\section{How the direct-gap composition of coherent GeSn responds to strain and bowing}

A Ge$_{1-x}$Sn$_x$ layer grows coherently on Ge(001). At which tin fraction $x_c$ does its gap become direct, and how does $x_c$ move when the layer relaxes in part, when the substrate is stretched or compressed, or when the bowing differs?

\subsection*{Model and crossing condition}

Energies are those of the conduction edges at $\Gamma$ and L, and tensile strain is positive. The valence maximum is taken to stay at $\Gamma$ and all other conduction valleys to lie higher, so the gap is direct when $E_\Gamma-E_L<0$. Without strain this difference is
\begin{equation}
D(x)=(1-x)D_{\mathrm{Ge}}+xD_{\mathrm{Sn}}-Bx(1-x),\qquad B>0 .
\end{equation}

Let $e$ be the in-plane strain. The free surface requires $C_{11}e_{zz}+2C_{12}e=0$, so the trace of the strain is $2e+e_{zz}=2(1-C_{12}/C_{11})e$. An L valley along the unit vector $\mathbf n=(\pm1,\pm1,\pm1)/\sqrt3$ shifts by $\Xi_d\,\mathrm{tr}\,\varepsilon+\Xi_u\,\mathbf n\cdot\varepsilon\,\mathbf n$. For the diagonal strain tensor here, the second term is $\Xi_u\,\mathrm{tr}\,\varepsilon/3$ in every L valley. The L valleys therefore stay degenerate and shift by $a_L\,\mathrm{tr}\,\varepsilon$, with $a_L=\Xi_d+\Xi_u/3$. The $\Gamma$ edge shifts by $a_\Gamma\,\mathrm{tr}\,\varepsilon$. With
\begin{equation}
\Lambda=-2\left(1-\frac{C_{12}}{C_{11}}\right)(a_\Gamma-a_L),
\end{equation}
the strained difference is $D(x)-\Lambda e$. For $a_\Gamma<a_L$ one has $\Lambda>0$, and compression raises $\Gamma$ relative to L.

To first order in the lattice mismatch, the strain is
\begin{equation}
e=e_0-rsx .
\end{equation}
Here $s$ is the mismatch per unit tin fraction, $r$ is the fraction of the mismatch strain that remains, and $e_0$ is a biaxial strain imposed through the substrate. The coherent layer on unstrained Ge has $r=1$ and $e_0=0$. The crossing condition becomes
\begin{equation}
F(x)=G-Px+Bx^2=0,
\label{eq:cross}
\end{equation}
with $G=D_{\mathrm{Ge}}-\Lambda e_0$ and $P=D_{\mathrm{Ge}}-D_{\mathrm{Sn}}+B-\Lambda rs$.

For $G>0$, $P>0$ and $P^2>4BG$, the difference $F$ starts positive at $x=0$ and first reaches zero at the smaller root,
\begin{equation}
x_c=\frac{P-S}{2B}=\frac{2G}{P+S},\qquad S=\sqrt{P^2-4BG}.
\label{eq:root}
\end{equation}
This is the composition at which the layer becomes direct as tin is added.

\subsection*{The response rule}

At the crossing, $F'(x_c)=2Bx_c-P=-S$. If a parameter changes $F$ at the old crossing by a small amount $\delta F$, the root moves by
\begin{equation}
\delta x_c=\frac{\delta F}{S}.
\label{eq:resp}
\end{equation}
The sign of the shift is thus the sign of $\delta F$. The individual derivatives are
\begin{equation}
\frac{\partial x_c}{\partial e_0}=-\frac{\Lambda}{S},\qquad
\frac{\partial x_c}{\partial r}=\frac{\Lambda s x_c}{S},\qquad
\frac{\partial x_c}{\partial B}=-\frac{x_c(1-x_c)}{S}.
\label{eq:derivs}
\end{equation}

If the total strain $e$ were held fixed while $x$ varied, the derivative would instead be $\Lambda/D'(x_c)$. Since $D'(x_c)=F'(x_c)-\Lambda rs=-(S+\Lambda rs)$, the two responses have the ratio
\begin{equation}
\frac{\partial x_c/\partial e_0}{\Lambda/D'(x_c)}=1+\frac{\Lambda rs}{S}.
\label{eq:amp}
\end{equation}
The excess over one is a feedback. Added tension lowers $x_c$, a layer with less tin carries less mismatch compression, and this lowers $x_c$ further.

\subsection*{The reference layer}

Compiled room-temperature gaps of Ge are 0.66 eV for the fundamental gap (Wing 2021), taken as the L gap, and 0.8 eV for the direct gap (Waroquiers 2013). They give $D_{\mathrm{Ge}}=0.140$ eV. The elastic ratio is set to that of Ge at all $x$, from the compiled values $C_{11}=129$ GPa and $C_{12}=48$ GPa (R{\aa}sander 2015). The remaining parameters are assumed: $D_{\mathrm{Sn}}=-0.5$ eV, $B=2$ eV, $a_\Gamma-a_L=-6$ eV and $s=0.15$. All compositions below are therefore results of this model.

One finds $\Lambda=7.53$ eV, $P=1.51$ eV and $S=1.08$ eV, and the coherent layer becomes direct at $x_c=0.1083$. The feedback factor of Eq.~\eqref{eq:amp} is 2.05.

\subsection*{Prediction by reasoning}

Each change below starts from the reference layer and leaves the other parameters alone.

\begin{enumerate}
\item \textbf{Partial relaxation, $r=0.8$.} Some compression is removed, $\Gamma$ falls relative to L, and $x_c$ decreases.
\item \textbf{Bowing larger by 0.2 eV.} The term $-Bx(1-x)$ becomes more negative, and $x_c$ decreases.
\item \textbf{Substrate stretched, $e_0=0.002$.} Tension lowers $\Gamma$ relative to L, and $x_c$ decreases.
\item \textbf{Substrate compressed, $e_0=-0.002$.} The sign reverses, and $x_c$ increases.
\end{enumerate}

The sizes follow from the energy offsets at the old crossing. These are $-\Lambda s x_c(1-r)$ for relaxation, $-x_c(1-x_c)\,\delta B$ for bowing and $-\Lambda e_0$ for substrate strain. In meV they are $-24.5$, $-19.3$ and $\mp15.1$, the upper sign belonging to tension. All are divided by the same $S$, so relaxation should lower $x_c$ most, bowing next and stretching least.

The curvature of the response can be predicted as well. In the first three changes $S$ grows along the way: through $P$ for relaxation, through $G$ for tension, and for bowing because $\partial S^2/\partial B=2(P-2D_{\mathrm{Ge}})>0$ here. At the same time $x_c$ falls, and with it $x_c(1-x_c)$, since $x_c<1/2$. The derivatives in Eq.~\eqref{eq:derivs} thus shrink in magnitude, and the full decrease is smaller than the first-order estimate. Under compression $S$ falls, so the full increase is larger than its estimate.

\subsection*{Prediction by calculation}

The estimate uses Eq.~\eqref{eq:resp}. The full shift comes from Eq.~\eqref{eq:root} with the changed parameter.

\begin{center}
\begin{tabular}{lrrr}
\hline
Change & estimated $\delta x_c$ & full $\delta x_c$ & new $x_c$\\
\hline
Relaxation & $-0.0227$ & $-0.0183$ & $0.0900$\\
Larger bowing & $-0.0179$ & $-0.0152$ & $0.0930$\\
Stretched substrate & $-0.0140$ & $-0.0136$ & $0.0946$\\
Compressed substrate & $0.0140$ & $0.0144$ & $0.1226$\\
\hline
\end{tabular}
\end{center}

The signs, the order of the decreases and the direction of each deviation from first order agree with the reasoning. For the stretched substrate, the fixed-strain derivative would have given a shift of $-0.0068$. It misses the feedback.

\subsection*{A change that removes the crossing}

Now let the bowing of the coherent layer fall to 1.2 eV. Equation~\eqref{eq:derivs} predicts an increase, and its linear extrapolation gives $x_c=0.180$. Before accepting a root, one must check that it exists.

For $e_0=0$ and $r=1$ the end values are $F(0)=D_{\mathrm{Ge}}$ and $F(1)=D_{\mathrm{Sn}}+\Lambda s$, both positive here. Writing
\begin{equation}
F(x)=(1-x)F(0)+xF(1)-Bx(1-x)
\end{equation}
and dividing by $x(1-x)$ shows that $F<0$ requires $B>F(0)/x+F(1)/(1-x)$. The right-hand side is smallest at $x=\sqrt{F(0)}/\bigl(\sqrt{F(0)}+\sqrt{F(1)}\bigr)$. A direct range therefore exists if and only if
\begin{equation}
B>B_{\min}=\left(\sqrt{D_{\mathrm{Ge}}}+\sqrt{D_{\mathrm{Sn}}+\Lambda s}\right)^2 .
\end{equation}

The model gives $B_{\min}=1.36$ eV. The reference bowing lies above this threshold and the reduced bowing below it. With the reduced bowing, $\Gamma$ stays at least 35.0 meV above L at every composition, and the coherent layer has no direct-gap composition. The linear extrapolation returned a number because it follows the tangent at the old root, whereas $S$ falls to zero at $B_{\min}$ and the derivative diverges there.

The curve for the reference bowing of 2 eV dips below zero, the one for $B_{\min}$ only touches zero, and the one for 1.2 eV stays above it. Plotted is the difference $F(x)=E_\Gamma-E_L$ of the coherent layer on unstrained Ge, with $r=1$, $e_0=0$ and all parameters except $B$ held at their reference values.

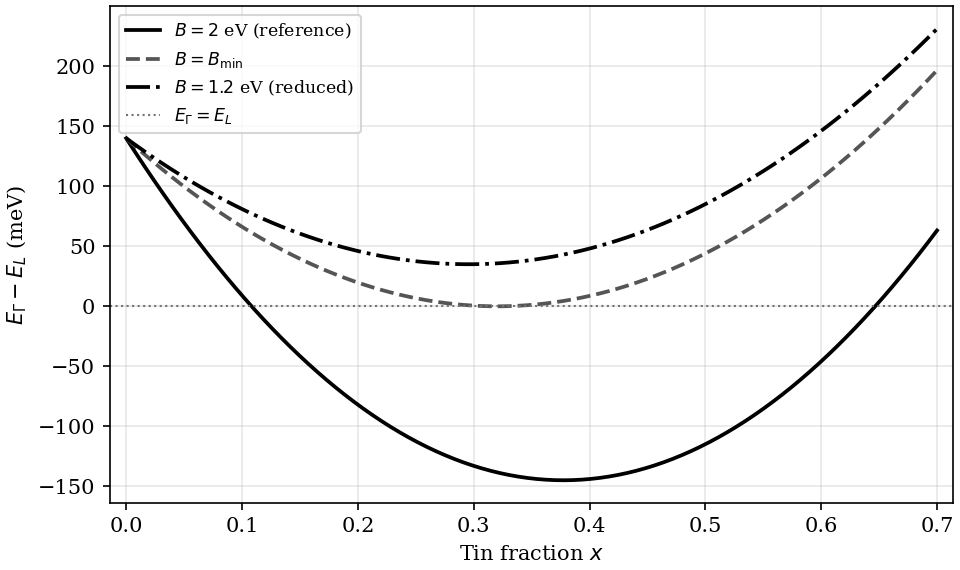

